Dear colleague,

The electrons in your normal metal line have, at leading order in temperature, a heat capacity and an entropy that are equal and proportional to $T$. I derive both here, with the next correction, and then put in numbers for a line just above its superconducting transition.

**Premises and conventions**

The model is jellium with all Coulomb terms dropped: independent spin-½ electrons of mass $m$ in a large volume, with energy $E=\hbar^2q^2/2m$ at wavevector $q$, in $d=1$, 2 or 3 dimensions. Volume means length or area when $d=1$ or 2. The density $n$ is held fixed as $T$ changes. The symbols $s$, $C_V$ and $p$ stand for entropy per volume, heat capacity per volume at fixed $n$, and pressure.

Let $N(E)$ be the number of states per volume below energy $E$, both spins counted, and $D=dN/dE$. The states fill a ball of radius $q\propto E^{1/2}$ uniformly, so $N\propto E^{d/2}$. The Fermi energy $E_F$ is defined by $N(E_F)=n$. Hence, for $E>0$,

$$N(E)=n\left(\frac{E}{E_F}\right)^{d/2},\qquad D(E_F)=\frac{d\,n}{2E_F},$$

and $N=0$ for $E<0$. I write $T_F=E_F/k_B$ and $t=T/T_F$, and take $t\ll1$.

**Step 1: entropy and density as integrals**

For independent fermions at chemical potential $\mu$, each state contributes a factor $1+e^{(\mu-E)/k_BT}$ to the grand partition function. Therefore

$$p=k_BT\int_0^\infty D(E)\,\ln\!\left(1+e^{(\mu-E)/k_BT}\right)dE .$$

Integrate by parts twice. With $f=1/(e^{(E-\mu)/k_BT}+1)$ and $P(E)=\int_0^E N(E')\,dE'$, the boundary terms vanish: $N$ and $P$ are zero at $E=0$, and the logarithm and $f$ decay exponentially at large $E$. This gives

$$p=\int_0^\infty N f\,dE=\int_0^\infty P\left(-\frac{\partial f}{\partial E}\right)dE .$$

Now set $E=\mu+k_BTx$ and extend $P$ by zero to negative energies:

$$p=\int_{-\infty}^{\infty}P(\mu+k_BTx)\,g(x)\,dx,\qquad g(x)=\frac{1}{4\cosh^2(x/2)} .$$

The thermodynamic identity $dp=s\,dT+n\,d\mu$ turns derivatives of $p$ into the two quantities we need. Since $P'=N$,

$$n=\int_{-\infty}^{\infty}N(\mu+k_BTx)\,g\,dx,\qquad s=k_B\int_{-\infty}^{\infty}x\,N(\mu+k_BTx)\,g\,dx .$$

**Step 2: the two moments**

The weight $g$ is even and its integral is 1. For $x>0$ it has the expansion $g=\sum_{j\ge1}(-1)^{j+1}j\,e^{-jx}$. Integrating term by term, for $r\ge1$,

$$\int_{-\infty}^{\infty}x^{2r}g\,dx=2\,(2r)!\sum_{j\ge1}\frac{(-1)^{j+1}}{j^{2r}} .$$

The interchange is allowed because the sum of the absolute values converges. The alternating sums are $\pi^2/12$ for $r=1$ and $7\pi^4/720$ for $r=2$, so the moments are

$$\int x^2g\,dx=\frac{\pi^2}{3},\qquad \int x^4g\,dx=\frac{7\pi^4}{15}.$$

**Step 3: expansion at low temperature**

First, $\mu\to E_F$ as $T\to0$. The density integral increases with $\mu$, and at $\mu=E_F\pm\varepsilon$ it tends to $N(E_F\pm\varepsilon)$. These two limits lie on either side of $n$, so the actual $\mu$ is trapped between $E_F-\varepsilon$ and $E_F+\varepsilon$ for every small $\varepsilon>0$.

We may therefore expand $N$ about a positive $\mu$. For $|x|<\mu/2k_BT$ the argument of $N$ stays between $\mu/2$ and $3\mu/2$, where $N$ is smooth and Taylor's theorem applies. Outside that range $g\le e^{-|x|}$ makes the contribution exponentially small. Odd moments vanish, which leaves

$$n=N(\mu)+\frac{\pi^2}{6}(k_BT)^2D'(\mu)+O(T^4),$$

$$s=\frac{\pi^2}{3}k_B^2T\,D(\mu)+\frac{7\pi^4}{90}k_B^4T^3D''(\mu)+O(T^5).$$

**Step 4: holding the density fixed**

Subtract $n=N(E_F)$ from the first expansion and solve for the shift of the chemical potential:

$$\mu-E_F=-\frac{\pi^2}{6}(k_BT)^2\frac{D'}{D}+O(T^4).$$

From here on $D$, $D'$ and $D''$ are taken at $E_F$. Inserting $D(\mu)=D+D'\,(\mu-E_F)+O(T^4)$ into the entropy gives

$$s=\frac{\pi^2}{3}k_B^2T\,D\left[1+\pi^2(k_BT)^2\left(\frac{7}{30}\frac{D''}{D}-\frac16\frac{D'^2}{D^2}\right)\right]+O(T^5).$$

The shift of $\mu$ thus enters the entropy at order $T^3$ and leaves the linear term untouched.

For our power law put $a=d/2-1$. Then $D'/D=a/E_F$ and $D''/D=a(a-1)/E_F^2$, and the round bracket becomes

$$\frac{7a(a-1)-5a^2}{30E_F^2}=\frac{a(2a-7)}{30E_F^2}=\frac{(d-2)(d-9)}{60E_F^2}.$$

With $D=dn/2E_F$ the entropy is

$$s=\frac{\pi^2d}{6}\,nk_B\,t\left[1+\frac{\pi^2(d-2)(d-9)}{60}\,t^2\right]+O(t^5).$$

**Step 5: the heat capacity**

At fixed density the energy per volume obeys $du=T\,ds$, so $C_V=T(\partial s/\partial T)_n$. Term-by-term differentiation is legitimate. The derivatives of the integrals for $n$ and $s$ with respect to $T$ and $\mu$ contain $D$ in place of $N$ and extra powers of $x$, and the argument of Step 3 applies to them too. For $d=1$, $D$ diverges at $E=0$, but integrably and where $g$ is exponentially small.

The operation $T\,\partial/\partial T$ multiplies the linear term by 1 and the cubic term by 3:

$$C_V=\frac{\pi^2d}{6}\,nk_B\,t\left[1+\frac{\pi^2(d-2)(d-9)}{20}\,t^2\right]+O(t^5).$$

**The result**

At leading order, for all three dimensions,

$$\boxed{C_V=s=\frac{\pi^2}{3}k_B^2T\,D(E_F)=\frac{\pi^2d}{6}\,nk_B\,\frac{T}{T_F}}$$

In three dimensions, through order $t^3$,

$$C_V=\frac{\pi^2}{2}nk_B\,t\left[1-\frac{3\pi^2}{10}t^2\right],\qquad s=\frac{\pi^2}{2}nk_B\,t\left[1-\frac{\pi^2}{10}t^2\right].$$

The two agree at first order because a quantity proportional to $T$ is unchanged by $T\,\partial/\partial T$. They part at third order, where $s/C_V-1=(\pi^2/5)\,t^2$ to lowest order.

Step 5 is illustrated by plotting $C_V$ and $s$ through order $t^3$ at fixed density, each divided by their common linear term $\pi^2d\,nk_Bt/6$. All curves meet at 1 as $t\to0$, which is the boxed result. The correction raises both quantities for $d=1$, vanishes for $d=2$ and lowers both for $d=3$, and it is three times as large in $C_V$ as in $s$.

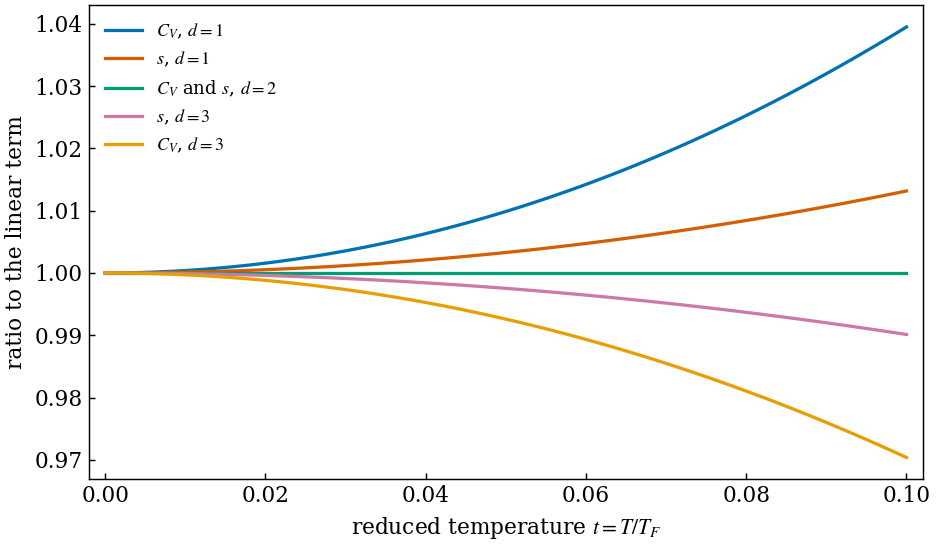

**Numbers for your line**

Take a model metal line of length 1 mm, width 0.01 mm and thickness 100 nm, treated as a three-dimensional gas. Its temperature is 1.5 K, taken to lie just above the line's superconducting transition, so that the normal-state formulas apply. I assume an electron density of 1.8 × 10²⁹ m⁻³ and a mass $m$ equal to the free-electron mass. The values below belong to this model and count the electrons alone.

In three dimensions $N=q^3/3\pi^2$, so $E_F=\hbar^2(3\pi^2n)^{2/3}/2m$. The chain of values is:

- Fermi energy: 11.6 eV
- Fermi temperature: 1.35 × 10⁵ K
- reduced temperature $t$: 1.11 × 10⁻⁵
- heat capacity per volume: 136 J/(m³ K)
- heat capacity of the line: 1.36 × 10⁻¹³ J/K
- entropy of the line: 1.36 × 10⁻¹³ J/K
- relative excess of entropy over heat capacity, $(\pi^2/5)t^2$: 2.4 × 10⁻¹⁰

If a heater pulse takes the electrons from $T_1=$ 1.5 K to $T_2=$ 2 K with no loss to the lattice, and the line stays normal, the linear law $C_V=\gamma T$ integrates to a heat $Q=\tfrac12\gamma V(T_2^2-T_1^2)$, where $V$ is the volume of the line. With $\gamma=\pi^2nk_B/2T_F$ this is 7.95 × 10⁻¹⁴ J.